# The Pauli–Lubanski vector: from the Poincaré algebra to orthopositronium

## Conventions

A Casimir operator is a polynomial in the generators of a symmetry group that commutes with every generator. The generators of the Poincaré group are the four-momentum $P^\mu=(E/c,\mathbf P)$ and the antisymmetric tensor $J^{\mu\nu}$. Greek indices run from 0 to 3, Latin indices from 1 to 3, and repeated indices are summed. The metric is $\eta=\mathrm{diag}(1,-1,-1,-1)$, and the Levi-Civita symbol has $\epsilon_{0123}=+1$. Our premise is the algebra

$$[P^\mu,P^\nu]=0, \tag{1}$$

$$[J^{\mu\nu},P^\rho]=i\hbar\,(\eta^{\nu\rho}P^\mu-\eta^{\mu\rho}P^\nu), \tag{2}$$

$$[J^{\mu\nu},J^{\rho\sigma}]=i\hbar\,(\eta^{\nu\rho}J^{\mu\sigma}-\eta^{\mu\rho}J^{\nu\sigma}-\eta^{\nu\sigma}J^{\mu\rho}+\eta^{\mu\sigma}J^{\nu\rho}). \tag{3}$$

Equation (2) says that $P^\mu$ transforms as a four-vector, and (3) says that $J^{\mu\nu}$ transforms as a tensor. The angular momentum $\mathbf J$ and the boost generator $\mathbf K$ are defined by $J^{ij}=\epsilon_{ijk}J_k$ and $K_i=J^{0i}$. The bold part of a four-vector consists of its upper-index components, and $W^2$ below denotes a component, not a square.

A *particle* means an irreducible unitary representation, with positive energy, of the covering group of the proper orthochronous Poincaré group. States of sharp momentum are understood as generalized eigenstates.

## Problem 1. Components

The Pauli–Lubanski vector is

$$W_\mu=\tfrac12\,\epsilon_{\mu\nu\rho\sigma}J^{\nu\rho}P^\sigma. \tag{4}$$

Show that the order of the two factors does not matter, and express $W^\mu$ through $\mathbf J$, $\mathbf K$ and $P^\mu$.

**Solution.** By (2), exchanging $J^{\nu\rho}$ and $P^\sigma$ produces terms containing $\eta^{\rho\sigma}$ or $\eta^{\nu\sigma}$. The metric is symmetric, so these terms vanish on contraction with $\epsilon_{\mu\nu\rho\sigma}$. The order is therefore irrelevant, and $W_\mu$ is Hermitian because the generators are.

> **Predict.** Can the boost generator appear in $W_0$?

It cannot: with $\mu=0$ the other three indices are spatial, and $W_0=\frac12\epsilon_{ijk}J^{ij}P^k=\mathbf J\cdot\mathbf P$. For $\mu=i$, one of the other indices is 0. Since $\epsilon_{ijk0}=\epsilon_{i0jk}=-\epsilon_{ijk}$, we get $W_i=-J_iP^0-\epsilon_{ijk}K_jP^k$. Raising the index reverses this sign:

$$W^0=\mathbf J\cdot\mathbf P,\qquad \mathbf W=\mathbf J\,P^0+\mathbf K\times\mathbf P. \tag{5}$$

The opposite choice of $\epsilon_{0123}$ would reverse all four components and leave $W_\mu W^\mu$ unchanged.

## Problem 2. Relation to the momentum

Evaluate $W_\mu P^\mu$ and $[W_\mu,P^\lambda]$.

**Solution.** The first is $\frac12\epsilon_{\mu\nu\rho\sigma}J^{\nu\rho}P^\sigma P^\mu$. By (1), the product $P^\sigma P^\mu$ is symmetric in its indices, so the contraction vanishes.

> **Predict.** The tensor $J^{\nu\rho}$ fails to commute with the momentum. Does $W_\mu$ inherit this failure?

Equations (1) and (2) give

$$[W_\mu,P^\lambda]=\tfrac{i\hbar}{2}\,\epsilon_{\mu\nu\rho\sigma}\,(\eta^{\rho\lambda}P^\nu-\eta^{\nu\lambda}P^\rho)\,P^\sigma .$$

Each term again contracts two commuting momenta with the antisymmetric symbol. Hence

$$W_\mu P^\mu=0,\qquad [W_\mu,P^\lambda]=0. \tag{6}$$

The second relation means that $W_\mu$ maps the states of a given four-momentum into themselves. The first imposes one linear relation among its four components on those states.

## Problem 3. Two Casimir operators

Show that $C_1=P_\mu P^\mu$ and $C_2=W_\mu W^\mu$ commute with all generators.

**Solution.** Both commute with $P^\lambda$, by (1) and (6). For the Lorentz generators, note that $\epsilon_{\mu\nu\rho\sigma}$ is invariant under transformations of determinant 1. Its contraction with a tensor and a vector is thus a vector, and $W^\mu$ obeys the same rule as $P^\mu$:

$$[J^{\mu\nu},W^\rho]=i\hbar\,(\eta^{\nu\rho}W^\mu-\eta^{\mu\rho}W^\nu). \tag{7}$$

> **Predict.** Must the components of a vector commute with one another for its square to be invariant?

They need not. For any $V^\rho$ obeying this rule, the product rule for commutators gives, with the order of factors kept,

$$[J^{\mu\nu},V_\rho V^\rho]=i\hbar\,(V^\nu V^\mu-V^\mu V^\nu)+i\hbar\,(V^\mu V^\nu-V^\nu V^\mu)=0 .$$

Taking $V=P$ and $V=W$ completes the proof. By Schur's lemma, each Casimir operator is a multiple of the identity on the states of a particle. The value $C_1=m^2c^2$ defines the mass, and from here on we assume $m>0$.

## Problem 4. Orbital angular momentum

On a wave function with several components, let $P^\mu=i\hbar\,\partial^\mu$ and

$$J^{\mu\nu}=x^\mu P^\nu-x^\nu P^\mu+\Sigma^{\mu\nu},$$

where the $\Sigma^{\mu\nu}$ are constant matrices obeying (3). Find the orbital contribution to $W_\mu$. Then compare how $\mathbf J$ and $W^\mu$ respond to a displacement of the state.

**Solution.** The two orbital terms contribute equally, and their sum is $\epsilon_{\mu\nu\rho\sigma}x^\nu P^\rho P^\sigma$. This vanishes because the momenta commute, leaving

$$W_\mu=\tfrac12\,\epsilon_{\mu\nu\rho\sigma}\Sigma^{\nu\rho}P^\sigma. \tag{8}$$

A scalar Klein–Gordon wave function has $\Sigma^{\mu\nu}=0$, so $W_\mu=0$ whatever its orbital angular momentum.

> **Predict.** Move a wave packet sideways without changing its momentum. Which of $\mathbf J$ and $W^\mu$ changes?

A displacement by $\mathbf a$ is represented by $T=\exp(-i\mathbf a\cdot\mathbf P/\hbar)$. Equation (2) gives $[J_i,P^j]=i\hbar\,\epsilon_{ijk}P^k$, and further commutators with $\mathbf P$ vanish. Together with (6), this yields

$$T^\dagger\mathbf J\,T=\mathbf J+\mathbf a\times\mathbf P,\qquad T^\dagger W^\mu T=W^\mu. \tag{9}$$

The angular momentum depends on the position of the packet relative to the origin, whereas $W^\mu$ does not.

## Problem 5. The algebra of the components

Calculate $[W_\mu,W_\nu]$.

**Solution.** Insert (4) for the first operator. Its momentum factor commutes with $W_\nu$, so

$$[W_\mu,W_\nu]=\tfrac12\,\epsilon_{\mu\alpha\beta\sigma}\,[J^{\alpha\beta},W_\nu]\,P^\sigma .$$

> **Predict.** Which earlier equation supplies the remaining commutator, and will the result be linear in $W$?

Equation (7) supplies it: $[J^{\alpha\beta},W_\nu]=i\hbar\,(\delta^\beta_\nu W^\alpha-\delta^\alpha_\nu W^\beta)$. The two terms contribute equally and give $i\hbar\,\epsilon_{\mu\alpha\nu\sigma}W^\alpha P^\sigma$. Exchanging two indices, we obtain

$$[W_\mu,W_\nu]=-i\hbar\,\epsilon_{\mu\nu\rho\sigma}W^\rho P^\sigma. \tag{10}$$

With $\epsilon_{1230}=-1$ and $\epsilon_{1203}=+1$, one case is

$$[W^1,W^2]=i\hbar\,(W^3P^0-W^0P^3), \tag{11}$$

and cyclic permutation of 1, 2, 3 gives two more. On states of fixed four-momentum the $P^\sigma$ are numbers, so the components of $W$ close on a Lie algebra.

## Problem 6. The value of the second Casimir operator

Identify this algebra for a particle at rest, and find $C_2$.

**Solution.** Since $m>0$, there are states with $P^\mu=(mc,\mathbf 0)$. On them (5) reduces to $W^0=0$ and $\mathbf W=mc\,\mathbf J$.

> **Predict.** By what must $\mathbf W$ be divided to remove the mass from (11)?

Define $\mathbf S=\mathbf W/(mc)$ on the rest states. Equation (11) and its cyclic partners become

$$[S_i,S_j]=i\hbar\,\epsilon_{ijk}S_k ,$$

which is the algebra $\mathfrak{su}(2)$. The rest states carry an irreducible representation of it, because an invariant subspace of them would generate, under boosts, an invariant subspace of the particle's states. By the theory of angular momentum they form a multiplet of $2s+1$ states, with $s=0,\frac12,1,\dots$ and $\mathbf S^2=\hbar^2s(s+1)$. Therefore $C_2=(W^0)^2-\mathbf W^2=-m^2c^2\,\mathbf S^2$, or

$$\boxed{\,W_\mu W^\mu=-m^2c^2\hbar^2\,s(s+1)\,} \tag{12}$$

Because $C_2$ commutes with boosts, (12) holds at every momentum and for every wave packet of the particle. The spin $s$ is thus an invariant label, equal to the quantum number of the total angular momentum at rest.

## Problem 7. A moving particle

Let $|0,\lambda\rangle$ be the rest state with $S_3=\hbar\lambda$, where $\lambda=-s,\dots,s$. Find the action of $W^\mu$ on $|p,\lambda\rangle=U|0,\lambda\rangle$, where $U=\exp(-i\zeta K_3/\hbar)$ and $\zeta>0$.

**Solution.** For $V=P$ or $V=W$, equations (2) and (7) give $[K_3,V^0]=-i\hbar V^3$ and $[K_3,V^3]=-i\hbar V^0$, while $V^1$ and $V^2$ commute with $K_3$. The derivative of $U^\dagger V^0U$ with respect to $\zeta$ is then $U^\dagger V^3U$, and conversely. Integration gives

$$U^\dagger V^0U=V^0\cosh\zeta+V^3\sinh\zeta,\qquad U^\dagger V^3U=V^3\cosh\zeta+V^0\sinh\zeta .$$

With $V=P$, the boosted state has energy $E=mc^2\cosh\zeta$ and momentum $p=mc\sinh\zeta$ along the 3-axis.

> **Predict.** Which components of $W^\mu$ grow with $p$, and how can $C_2$ stay fixed?

Set $V=W$ and insert the rest values. In terms of the spin matrices acting on the label $\lambda$,

$$W^0=pS_3,\quad W^1=mc\,S_1,\quad W^2=mc\,S_2,\quad W^3=\frac Ec\,S_3. \tag{13}$$

The time component and the longitudinal component grow, but they enter $C_2$ with opposite signs:

$$C_2=\Big(p^2-\frac{E^2}{c^2}\Big)S_3^2-m^2c^2\,(S_1^2+S_2^2)=-m^2c^2\,\mathbf S^2 .$$

The generators of $\mathfrak{su}(2)$ at this momentum are $W^1/(mc)$, $W^2/(mc)$ and $cW^3/E$. Since $W^0=\mathbf J\cdot\mathbf P$, the helicity $\mathbf J\cdot\mathbf P/|\mathbf P|$ has the value $\hbar\lambda$.

## Problem 8. The Dirac particle

In the chiral representation a Dirac spinor consists of two blocks with two components each. On these blocks $\Sigma^{\mu\nu}$ has the rotation part $\hbar\boldsymbol\sigma/2$ and the boost part $\mp i\hbar\boldsymbol\sigma/2$, where $\boldsymbol\sigma$ denotes the Pauli matrices. Find $C_2$ without going to the rest frame.

**Solution.** Equations (5) and (8) give

$$W^0=\frac\hbar2\,\boldsymbol\sigma\cdot\mathbf P,\qquad \mathbf W=\frac\hbar2\,\big(P^0\boldsymbol\sigma\mp i\,\boldsymbol\sigma\times\mathbf P\big).$$

> **Predict.** Will the sign that distinguishes the blocks survive in $\mathbf W^2$?

Use $\sigma_i\sigma_j=\delta_{ij}+i\epsilon_{ijk}\sigma_k$. The mixed terms cancel, because $\boldsymbol\sigma\cdot(\boldsymbol\sigma\times\mathbf P)=2i\,\boldsymbol\sigma\cdot\mathbf P$ and the reversed product has the opposite sign. The remaining terms follow from $\boldsymbol\sigma^2=3$, $(\boldsymbol\sigma\cdot\mathbf P)^2=\mathbf P^2$ and $(\boldsymbol\sigma\times\mathbf P)^2=2\mathbf P^2$. On both blocks,

$$C_2=\frac{\hbar^2}{4}\big[\mathbf P^2-3(P^0)^2+2\mathbf P^2\big]=-\frac34\,\hbar^2\,P_\mu P^\mu .$$

A solution of the free Dirac equation has $P_\mu P^\mu=m^2c^2$, so comparison with (12) gives $s=\frac12$.

## Problem 9. Orthopositronium at rest

Model positronium as an electron and a positron, each of mass $m_e$ and spin $\frac12$, bound by the nonrelativistic Coulomb interaction, with annihilation and spin-dependent forces omitted. Assume that each bound multiplet of definite total angular momentum is a particle in the sense defined above, with rest energy $2m_ec^2$ minus the binding energy. Orthopositronium is the ground level with the two spins coupled to a triplet. Find its Casimir operators in this model.

**Solution.** The reduced mass is $m_e/2$. With the fine-structure constant $\alpha$, the Bohr formula gives the ground-level binding energy $B$, and hence the mass $M$:

$$B=\tfrac14\,\alpha^2m_ec^2,\qquad Mc^2=2m_ec^2-B .$$

The model values are $B$ = 6.80 eV and $Mc^2$ = 1.021991 MeV, and $C_1=M^2c^2$.

> **Predict.** Does Problem 4 remove the orbital motion of the two constituents about each other from $W^\mu$?

It does not. Introduce the centre $\mathbf X=(\mathbf x_1+\mathbf x_2)/2$, the separation $\mathbf r=\mathbf x_1-\mathbf x_2$, the total momentum $\mathbf P=\mathbf p_1+\mathbf p_2$ and the relative momentum $\mathbf q=(\mathbf p_1-\mathbf p_2)/2$. Then

$$\mathbf x_1\times\mathbf p_1+\mathbf x_2\times\mathbf p_2=\mathbf X\times\mathbf P+\mathbf r\times\mathbf q .$$

The first term belongs to the motion of the whole atom and vanishes at rest. The second survives, so

$$\mathbf S=\mathbf r\times\mathbf q+\tfrac\hbar2\,(\boldsymbol\sigma_e+\boldsymbol\sigma_p),$$

where the subscripts denote electron and positron. The Coulomb ground level has zero relative orbital angular momentum, which leaves

$$\mathbf S^2=\tfrac{\hbar^2}{2}\,(3+\boldsymbol\sigma_e\cdot\boldsymbol\sigma_p).$$

The product $\boldsymbol\sigma_e\cdot\boldsymbol\sigma_p$ equals $1$ on the triplet and $-3$ on the singlet. Orthopositronium therefore has $\mathbf S^2=2\hbar^2$, that is $s=1$, and

$$W_\mu W^\mu=-2M^2c^2\hbar^2. \tag{14}$$

Numerically, $c^2C_2/\hbar^2$ = -2.088932 MeV². The singlet has the same mass in this model but $C_2=0$, so the second Casimir operator separates two particles that the first does not.

> **Predict.** Is (14) the sum of the values for a free electron and a free positron?

By Problem 8 that sum is $-\frac32m_e^2c^2\hbar^2$. The value (14) is $\frac43(M/m_e)^2$ = 5.33 times this sum, so $C_2$ is not additive over constituents.

## Problem 10. Orthopositronium in flight

The model atom moves along the 3-axis with speed $v$, where $v/c$ = 0.6. Find the contributions to $C_2$ for each helicity. Then displace a wave packet with this mean momentum by $b$ = 1 nm along the 1-axis, and find the changes in $\langle\mathbf J\rangle$ and $C_2$.

**Solution.** With $\gamma=(1-v^2/c^2)^{-1/2}$ = 1.25, the energy is $E=\gamma Mc^2$ = 1.277 MeV, and $pc=\gamma Mvc$ = 0.7665 MeV. By (13), the states with $\lambda=0,\pm1$ have the eigenvalues

$$W^0=\hbar\lambda p,\qquad W^3=\hbar\lambda E/c,\qquad (W^1)^2+(W^2)^2=M^2c^2\hbar^2\,(2-\lambda^2).$$

> **Predict.** For $\lambda=0$, both $W^0$ and $W^3$ vanish. Where does the value (14) come from?

It comes from the transverse components. The table lists the eigenvalues multiplied by $c^2/\hbar^2$, in MeV², and the last column is the time contribution minus the two spatial ones.

| $\lambda$ | $(W^0)^2$ | $(W^1)^2+(W^2)^2$ | $(W^3)^2$ | $C_2$ |
|---|---|---|---|---|
| $\pm1$ | 0.587512 | 1.044466 | 1.631978 | -2.088932 |
| $0$ | 0 | 2.088932 | 0 | -2.088932 |

By (9), the displacement changes $\langle J_2\rangle$ by $-bp$, which is −3880 in units of $\hbar$, and leaves the other two components unchanged. It also leaves $W^\mu$ unchanged, and with it $C_2$. At rest, in flight or displaced, and for each of its three helicities, the model orthopositronium atom has

$$P_\mu P^\mu=M^2c^2,\qquad W_\mu W^\mu=-2M^2c^2\hbar^2,\qquad s=1 .$$

The plot below follows the table's entries for $\lambda=\pm1$ as the speed varies at fixed mass $M$, with $v/c$ = 0.6 marked. The contributions $(W^0)^2$ and $(W^3)^2$ both grow with speed, but their difference stays constant, as does the transverse contribution. Hence $c^2C_2/\hbar^2$ keeps its rest value of -2.088932 MeV² throughout.

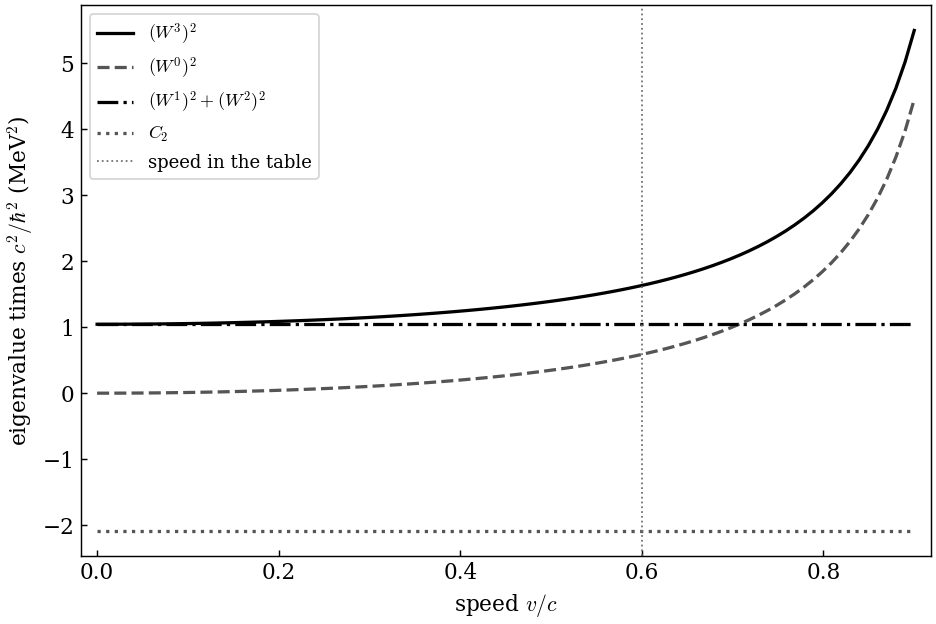

